# The phonon shift as a step between two image energies

A fixed charge $e$ sits in a nonpolar semiconductor of relative permittivity $s$, at a distance $d=2$ nm from a flat, sharp boundary with a polar dielectric. Its energy depends on whether the ions of the dielectric have had time to respond. With the ions clamped, the dielectric has its high-frequency permittivity $\kappa_\infty$; with the ions relaxed, it has the larger static value $\kappa_0$.

Panel (a) shows the calculated energies for three semiconductors, as three curves of different height and bend. In panel (c), energy differences taken from those curves all fall on one straight line. One line of algebra links the two panels, and panel (b) shows what it does.

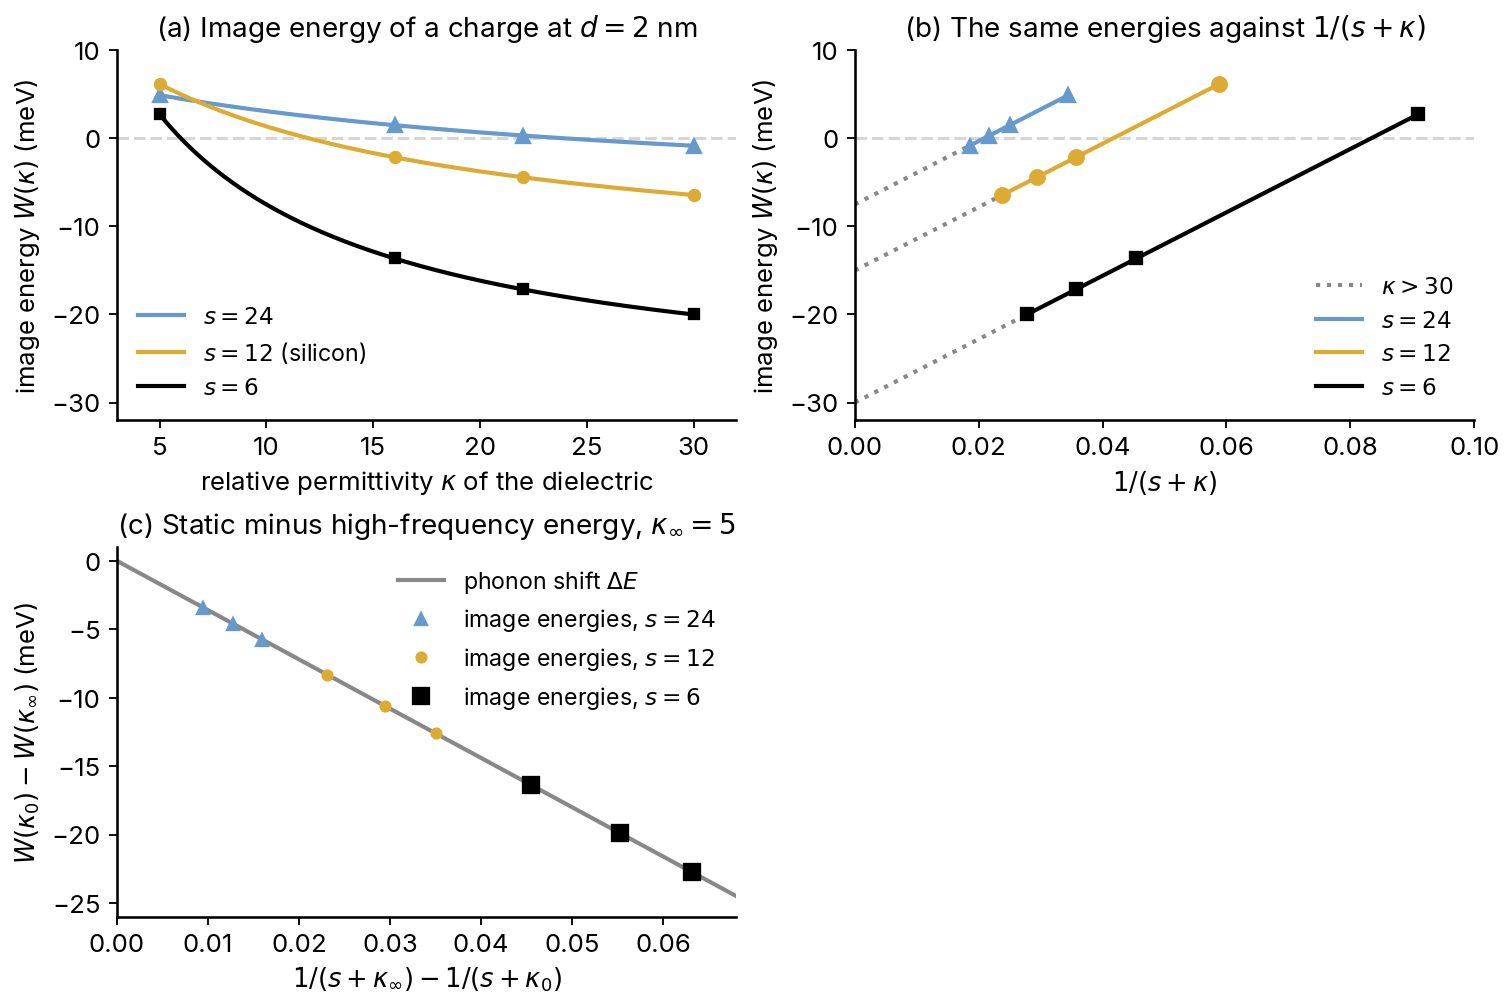

## Derivation

For a dielectric of permittivity $\kappa$, the boundary acts on the charge like an image charge $e(s-\kappa)/(s+\kappa)$ at distance $2d$. The image grows in proportion to the charge itself, so the energy is half the product of charge and image potential. With $C=e^2/(4\pi\varepsilon_0)=1440$ meV nm, where $\varepsilon_0$ is the vacuum permittivity,

$$W(\kappa)=\frac{C}{4sd}\,\frac{s-\kappa}{s+\kappa}.$$

Now rewrite the fraction:

$$\frac{s-\kappa}{s+\kappa}=\frac{2s}{s+\kappa}-1
\quad\Longrightarrow\quad
W(\kappa)=-\frac{C}{4sd}+\frac{C}{2d}\,\frac{1}{s+\kappa}.$$

The first term does not contain $\kappa$, so it drops out of any difference between two dielectric responses:

$$W(\kappa_0)-W(\kappa_\infty)=-\frac{C}{2d}\left[\frac1{s+\kappa_\infty}-\frac1{s+\kappa_0}\right].$$

This difference is also the phonon shift $\Delta E$. Each lattice mode that the charge can reach is an oscillator with coordinate $Q$ and frequency $\omega$, pushed by a constant force $-c$. Completing the square gives

$$\tfrac12\omega^2Q^2+cQ=\tfrac12\omega^2\left(Q+\frac{c}{\omega^2}\right)^2-\frac{c^2}{2\omega^2}.$$

The oscillator keeps its frequency, and all its quantum levels move down by the same constant. Summed over the modes, these constants are the energy released when clamped ions relax, which is the difference above. $\qquad\blacksquare$

## Test: slope and intercept

Against $1/(s+\kappa)$, the formula for $W$ is a straight line. Its slope $C/(2d)=360$ meV contains no $s$, so the three lines in panel (b) must be parallel. Check the black one: it rises from about $-30$ meV at the left axis to about $3$ meV at $0.091$, which gives $33/0.091\approx363$ meV, in agreement within reading accuracy.

The abstract "$-1$" has become the place where each line meets the left axis. There $1/(s+\kappa)=0$, so $\kappa$ is infinite and the dielectric screens like an ideal metal. The term that cancels is thus the image energy in front of a metal. It should vary as $1/s$: follow the dotted extensions to the axis and see whether each halving of $s$ doubles the depth.

There is a second check inside the panel. Near $0.036$ a yellow and a black marker stand one above the other, because $12+16=6+22$. Their vertical separation should equal that of the yellow and black intercepts, since nothing else distinguishes the two lines.

## Test: the difference

Subtracting two energies on the same line removes its intercept. What remains depends only on the horizontal step, and the three parallel lines merge into one. This is panel (c), where the grey line is the phonon result and the markers are differences of image energies. Both are calculated, so their agreement tests the derivation rather than a particular device.

For silicon under a dielectric with $\kappa_\infty=5$ and $\kappa_0=22$, roughly the values for hafnium dioxide, the bracket is $1/17-1/34\approx0.029$. Find the yellow marker at that position in panel (c), then compare its height with the drop between the yellow markers at $\kappa=5$ and $\kappa=22$ in panel (a). In a real device, a thin oxide layer at the boundary, a nearby metal gate or mobile electrons would change this value.

## What the step tells you

In panel (b), the phonon shift is a move down and to the left along one line, from the marker for $\kappa_\infty$ to the marker for $\kappa_0$. The static image energy already lies at the end of that move. Adding the phonon shift to it means taking the same step again.

Try this on the yellow line. The first step goes from $1/17$ to $1/34$, exactly half the distance to the axis. A second step of equal length lands on the axis itself: counting the ions twice gives a dielectric of permittivity 22 the image energy of a perfect metal.

On the black line, with the same two permittivities, the steps are $1/11\to1/28$ and then as far again. The second one overshoots the axis, to an energy lower than any positive $\kappa$ can produce. A correct calculation takes the step once, either by starting at $W(\kappa_\infty)$ and adding the phonons, or by using $W(\kappa_0)$ alone.